# Margin comments on the delta-doped non-alloyed contact: the sheet without thickness

**The result under comment.** A metal meets a semiconductor at $x=0$, and the semiconductor fills $x>0$. The conduction edge $V(x)$ is an energy measured from the Fermi level, with $V(0)=\phi$. Donors of areal density $N$ lie in a plane at depth $z$. If the edge is to reach the Fermi level at that plane and stay there, then

$$N=\frac{\varepsilon\phi}{q^2z},\qquad T_0=e^{-S_0},\qquad S_0=\frac{4z\sqrt{2m\phi}}{3\hbar}.$$

Here $q>0$ is the elementary charge, $\varepsilon$ the full permittivity and $m$ the effective mass. $T_0$ is the WKB factor, with prefactor one, for an electron at the Fermi level with no transverse momentum.

The premises are zero bias, uniform $\varepsilon$ and $m$, singly charged donors smeared evenly in the plane, and no image force. No charge other than the donors' is counted in the semiconductor. The assumption examined below is that the donor sheet has zero thickness.

**At "the edge reaches the Fermi level": where the thickness enters.** Let $n(x)$ be the volume density of donors, with $\int n\,dx=N$. Poisson's equation for the electron's energy is $V''=q^2n/\varepsilon$. With $V=V'=0$ beyond the last donor, two integrations give

$$V(x)=\frac{q^2}{\varepsilon}\int_x^\infty (x'-x)\,n(x')\,dx'.$$

At the metal this becomes $\phi=q^2N\bar x/\varepsilon$, where $\bar x$ is the mean donor depth. The density formula therefore survives any spreading that keeps all donors in the semiconductor, provided that $z$ means $\bar x$. Zero thickness is not needed for the density. It is needed for the shape of the barrier, and so for $S_0$.

**At "triangular barrier": the sign of the correction.** For a plane at $z$ the edge is $V_0=\phi\,\max(z-x,0)/z$. For a spread sheet of the same mean depth, $V$ is $\phi/z$ times the donor average of $\max(x'-x,0)$. The average of a convex function is at least the function of the average, so $V(x)\ge V_0(x)$ at every $x$. At fixed $\phi$ and mean depth, spreading cannot raise the WKB transmission.

**At "expand for a thin sheet": why the usual expansion breaks.** Spread the donors evenly from $z-w/2$ to $z+w/2$, with $w\le 2z$. In front of this slab $V=V_0$. Inside it,

$$V(x)=\frac{\phi\,(z+w/2-x)^2}{2wz},\qquad V-V_0=\frac{\phi\,(w/2-|x-z|)^2}{2wz}.$$

The area under $V-V_0$ is $\phi w^2/(24z)$, which suggests a correction of order $w^2$ to the exponent. But the exponent contains $\sqrt V$, and linearising it about $V_0$ means dividing by $\sqrt{V_0}$. That is zero in the far half of the slab, where $V$ is positive. The integral has to be done without this expansion.

**At "insert into WKB": the integral in full.** The exponent is $S=(2/\hbar)\int\sqrt{2mV}\,dx$. Put $\kappa=\sqrt{2m\phi}/\hbar$. The part in front of the slab gives

$$\int_0^{z-w/2}\sqrt{1-\frac xz}\,dx=\frac{2z}{3}\left[1-\left(\frac{w}{2z}\right)^{3/2}\right].$$

In the slab, let $s=z+w/2-x$ be the distance to its far face. Then

$$\int_0^w\frac{s\,ds}{\sqrt{2wz}}=\frac{w^{3/2}}{2\sqrt{2z}}.$$

The front part has lost $w^{3/2}/(3\sqrt{2z})$, and the slab returns $w^{3/2}/(2\sqrt{2z})$. The difference is $w^{3/2}/(6\sqrt{2z})$. Multiplication of the sum by $2\kappa$ gives

$$\boxed{S=S_0\left[1+\frac{1}{4\sqrt2}\left(\frac wz\right)^{3/2}\right]}$$

For the even slab this first correction is also the whole correction to the WKB exponent, as long as $w\le2z$.

**At "the power 3/2": a scaling argument.** The barrier changes over a length $w$, where its height is of order $\phi w/z$. The integral of $\sqrt{V/\phi}$ therefore changes by a length times a square root, $w\sqrt{w/z}$. Any other profile of fixed shape, bounded extent and mean depth $z$ gives the same power. Its shape alters the numerical coefficient.

**At "a check": let the slab reach the metal.** For $w=2z$ the donors fill the whole range from $0$ to $2z$, and $V=\phi(1-x/2z)^2$. Direct integration gives $S=2\kappa z$, which is $3S_0/2$. The boxed formula gives the same factor, since its correction is then $1/2$.

**At "z = 5 nm": the size of the correction.** Take a model n-InGaAs layer, delta-doped with Si at a mean depth of 5 nm. The assumed parameters are a barrier of 0.2 eV, a relative permittivity of 14, an effective mass of 0.04 electron masses and a sheet thickness of 2 nm. The required density is 3.09 × 10¹² cm$^{-2}$, for the ideal and the spread sheet alike.

The ideal exponent is $S_0=$ 3.05, so $T_0=$ 0.0471. Thickness raises the exponent by 4.47%, to 3.19. The transmission becomes 0.0411, a fall of 12.8%. The fractional change of the transmission is larger than that of the exponent because $T/T_0=e^{-(S-S_0)}$ contains the absolute change of $S$.

With the other parameters held, three assumed thicknesses give:

| $w$ (nm) | Rise of exponent (%) | $T/T_0$ |
|---|---|---|
| 1 | 1.58 | 0.953 |
| 2 | 4.47 | 0.872 |
| 4 | 12.6 | 0.679 |

The middle column depends on $w/z$ alone. The last column also depends on the assumed mass and barrier, through $S_0$.

**At "how thin is thin": a criterion.** The transmission falls to half its ideal value when $S-S_0=\ln2$. Solving the boxed formula for the thickness gives

$$w_{1/2}=z\left(\frac{4\sqrt2\,\ln2}{S_0}\right)^{2/3}.$$

In the model this is 5.91 nm. It lies below $2z$, so the slab still fits in the semiconductor and the formula applies.

**At "depth z": which depth?** Suppose that $z$ denotes the front face of the slab instead of its middle. The mean depth is then $\bar x=z+w/2$, and both formulas must be used with $\bar x$ in place of $z$:

$$N=\frac{\varepsilon\phi}{q^2(z+w/2)},\qquad S=\frac{4\kappa}{3}\left(z+\frac w2\right)\left[1+\frac1{4\sqrt2}\left(\frac{w}{z+w/2}\right)^{3/2}\right].$$

The leading relative change of the exponent is now $w/(2z)$, of first order in the thickness. For a front face at 5 nm and the assumed thickness of 2 nm, the exponent exceeds $S_0$ by 24.1%, against 4.47% when the middle of the slab lies at that depth. The required density falls to 2.58 × 10¹² cm$^{-2}$. In this model, the choice of reference depth changes the exponent more than spreading about a fixed mean does.

The percentage rise of the exponent above $S_0$ is plotted against the sheet thickness $w$, with either the middle or the front face of the slab held at $z=$ 5 nm. With the middle fixed, the curve leaves zero with no slope, as $w^{3/2}$ requires. With the front face fixed, it has a finite slope from the start and stays higher up to $w=2z$, where the centred slab reaches the metal.

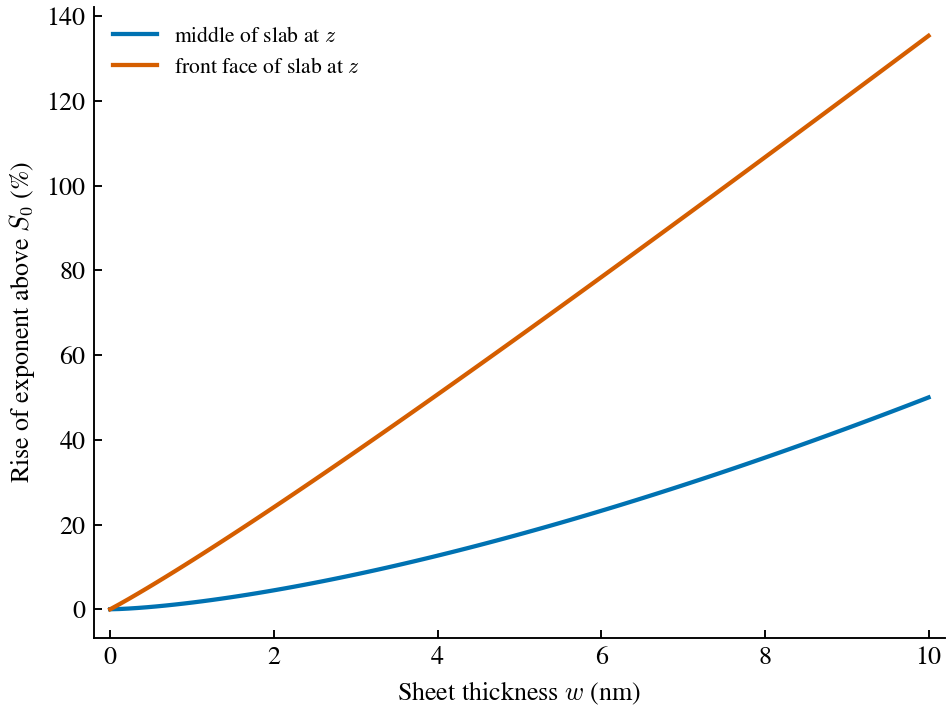

